Peak field at superjunction pillar ends: what moves it?

Silicon n and p pillars, each 4 µm wide and 40 µm long, stand side by side between two planar electrodes and block 600 V. The field at the electrodes is largest at certain pillar ends. How does this peak respond if one of the following is changed?

A. The voltage rises to 700 V.
B. The pillars are made twice as long.
C. The pillars are made half as wide at the same doping.
D. The pillars are made half as wide at the same doping times width.
E. The donor density alone rises by 5 %, which breaks the charge balance.

The answer follows from one formula, in which the voltage and the pillar charge contribute separate terms.

1. Model and conventions

The coordinate x runs across the pillars and y along them. The positive electrode lies at y = 0 with potential V, the negative one at y = L with potential 0. Both are ideal equipotential planes, and V is the total potential difference between them. The field component E_y = −∂φ/∂y is positive when it points towards the negative electrode.

An n pillar fills 0 < x < w with charge density +qN, a p pillar fills −w < x < 0 with −qN, and the pattern repeats with period 2w. Here q is the elementary charge and N is the net ionised doping, equal in both pillar types. The pillars are fully depleted, and the permittivity ε is uniform.

The static dielectric constant of silicon is 11.7 (300 K; compiled value, Ioffe Institute). The doping is an assumed N = 3 × 10¹⁵ cm⁻³, so the fields below are those of the model.

2. The peak field

Split the potential into a uniform-field part and a part due to the charge:

φ = V(1 − y/L) + ψ(x, y), with ψ = 0 on both electrodes.

The square wave of charge has the Fourier series

ρ = (4qN/π) Σ sin(k_m x)/m, with m = 1, 3, 5, … and k_m = mπ/w.

Poisson's equation, ∇²ψ = −ρ/ε, then gives for each m

ψ_m = [4qN/(π m ε k_m²)] · [1 − cosh(k_m(y − L/2))/cosh(k_m L/2)] · sin(k_m x).

Differentiation at the negative electrode, y = L, yields

E_y = V/L + [4qNw/(π²ε)] Σ tanh(k_m L/2) sin(mπx/w)/m².

At the positive electrode the sum enters with a minus sign.

For long pillars, L ≫ w, each tanh tends to 1. What remains is S(θ) = Σ sin(mθ)/m² with θ = πx/w. Its slope for 0 < θ < π is

dS/dθ = Σ cos(mθ)/m = ½ ln cot(θ/2),

which is positive below θ = π/2 and negative above. The maximum therefore lies at the pillar centre, x = w/2, where

S = 1 − 1/9 + 1/25 − … = G = 0.9160,

the Catalan constant. The peak electrode field is

E_pk = V/L + ΔE, with ΔE = 4GqNw/(π²ε) = 0.371 qNw/ε.

It occurs at the centre of the n pillar ends on the negative electrode. By the antisymmetry of the charge pattern, the same value occurs at the centre of the p pillar ends on the positive electrode.

How long is long? At the pillar centre, replacing tanh by 1 changes an alternating sum. The changes of its terms shrink with m, so the total change is smaller than that of the first term, which is below 2 exp(−πL/w). For L/w = 10 this bound, relative to G, is 5.0 × 10⁻¹⁴. In all five changes L/w is at least as large as here, so the long-pillar formula serves throughout.

3. Two aids to reasoning

The lateral field. Far from the ends ψ depends on x alone, and E_x = qN(x − w/2)/ε inside the n pillar. At the junctions its magnitude is E_J = qNw/(2ε). Hence

ΔE/E_J = 8G/π² = 0.742.

The excess at the ends is thus tied to the lateral junction field by a pure number. Neither the length nor the voltage enters it.

The charge seen by an electrode. Integrating ε(E_y − V/L) over one n pillar end gives the extra flux that reaches the negative electrode, per unit depth:

(8qNw²/π³) Σ 1/m³ = [7ζ(3)/π³] qNw² = 0.271 qNw².

This equals the charge in a slice of pillar of length 0.271 w. The ends therefore act on the electrodes as charge layers whose thickness scales with the width, however long the pillars are.

4. When the depletion premise is consistent

Since ρ does not depend on y, differentiating Poisson's equation gives ∇²E_y = 0. By the maximum principle, E_y takes its extreme values on the electrodes. Its smallest value in balanced pillars is V/L − ΔE.

If V/L > ΔE, then E_y is positive everywhere and the potential falls steadily from the positive to the negative electrode. It has no interior maximum to hold electrons and no interior minimum to hold holes. In the starting case V/L = 15 V/µm and ΔE = 6.89 V/µm, so the condition is met. It also holds after each of the changes A to D; change E needs the extra term derived below.

5. Prediction by reasoning

A. Higher voltage. The fixed charge does not respond to the voltage, so ΔE stays. The peak rises by the increase of V/L. Because ΔE is a positive constant in the sum, the peak rises by a smaller percentage than the voltage.

B. Double length. The uniform part halves. The added charge lies in the middle of longer pillars, where its field lines end on the neighbouring pillars, so ΔE stays. The peak falls, but by less than half.

C. Half width, same doping. The uniform part stays. The effective charge layer at each end becomes half as thick, so ΔE halves. The peak falls by ΔE/2.

D. Half width, same Nw. The layer is half as thick but twice as densely charged. The two effects cancel, and the peak stays where it was. The pattern along the electrode shrinks with w, while its height remains.

E. Extra donors. Let the n pillars carry N(1 + δ) and the p pillars N. The charge is then a balanced square wave of amplitude qN(1 + δ/2) plus a mean density ρ₀ = qNδ/2. The mean charge finds no partner in the neighbouring pillar. Its field lines run to the electrodes, half to each, and add

E_y = ρ₀(y − L/2)/ε.

This raises the field at the negative electrode by qNδL/(4ε) and lowers it at the positive electrode by the same amount. The two formerly equal peaks separate:

negative electrode: change = (qNδ/ε)(L/4 + 2Gw/π²),
positive electrode: change = −(qNδ/ε)(L/4 − 2Gw/π²).

The larger term grows with the length L, not with the width w. Long pillars leave the balanced excess unchanged but amplify an imbalance.

6. Prediction by calculation

All fields are in V/µm. The starting peak is 15 + 6.89 = 21.9, and the lateral junction field is 9.28.

Change | V/L | charge term | peak | change of peak
A. voltage 700 V | 17.5 | 6.89 | 24.4 | +2.50
B. double length | 7.50 | 6.89 | 14.4 | −7.50
C. half width, same N | 15 | 3.44 | 18.4 | −3.44
D. half width, same Nw | 15 | 6.89 | 21.9 | 0
E. donors +5 %, negative electrode | 15 | 9.38 | 24.4 | +2.49
E. donors +5 %, positive electrode | 15 | 4.74 | 19.7 | −2.15

The signs agree with the reasoning, and the sizes add detail.

In A the voltage rises by 16.7 %, the peak by 11.4 %. In B the peak falls by 34.3 %, although the uniform part halves. In C it falls by 15.7 %.

In E the donor density changes by 5 %, and the peak at the negative electrode rises by 11.4 %. Of the rise, 2.32 V/µm comes from the mean charge and 0.172 V/µm from the larger square wave. The smallest E_y is now V/L − qNδL/(4ε) − (1 + δ/2)ΔE = 5.62 V/µm. It is positive, so the depletion premise remains consistent here too.

The two peaks of the unbalanced pillars move apart as the length grows, while the balanced peak stays at a constant height ΔE above the falling uniform part V/L. The fields are plotted against L for V = 600 V, w = 4 µm and N = 3 × 10¹⁵ cm⁻³, with a donor excess of 5 % in the unbalanced case.

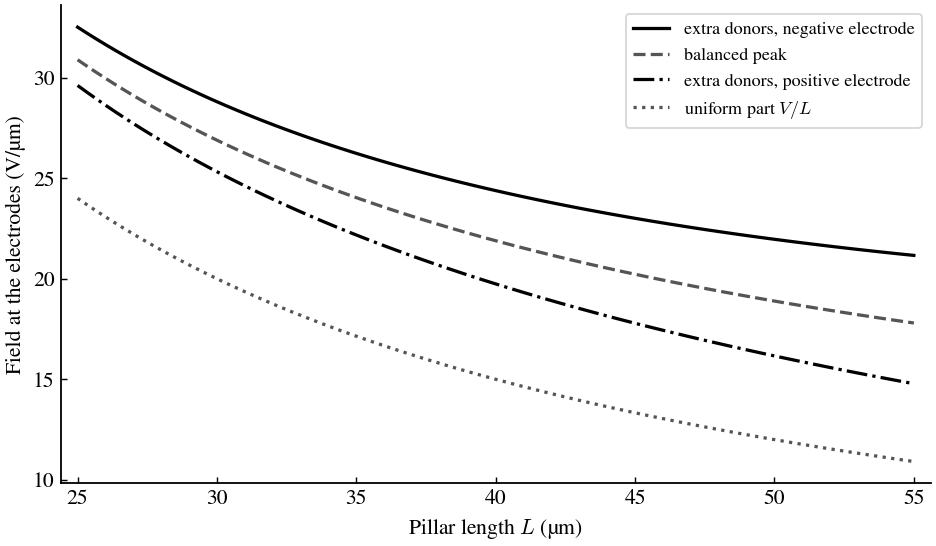

7. The rule for small changes

Let s = ΔE/E_pk be the share of the pillar charge in the peak. For small changes that keep the balance, differentiation of E_pk gives

dE_pk/E_pk = (1 − s)(dV/V − dL/L) + s(dN/N + dw/w).

In the starting case s = 0.315. A one percent increase of voltage therefore raises the peak by 0.685 %, and a one percent increase of width or of the common doping raises it by 0.315 %. A one percent increase of length lowers it by 0.685 %.

For an excess of donors alone, the fractional change at the negative electrode is s δ[1/2 + π²L/(16Gw)]. The bracket is 7.23 for the starting geometry, against 1 for a balanced increase of both dopings. The peak at the negative electrode is therefore more sensitive to a donor error than to an equal relative error shared by both pillar types.

Result

For long, fully depleted, charge-balanced pillars between planar equipotential electrodes, E_pk = V/L + 4GqNw/(π²ε). Voltage and length act through the first term, doping and width through the second. An imbalance adds a third term, proportional to the length, which raises the peak at one electrode and lowers it at the other.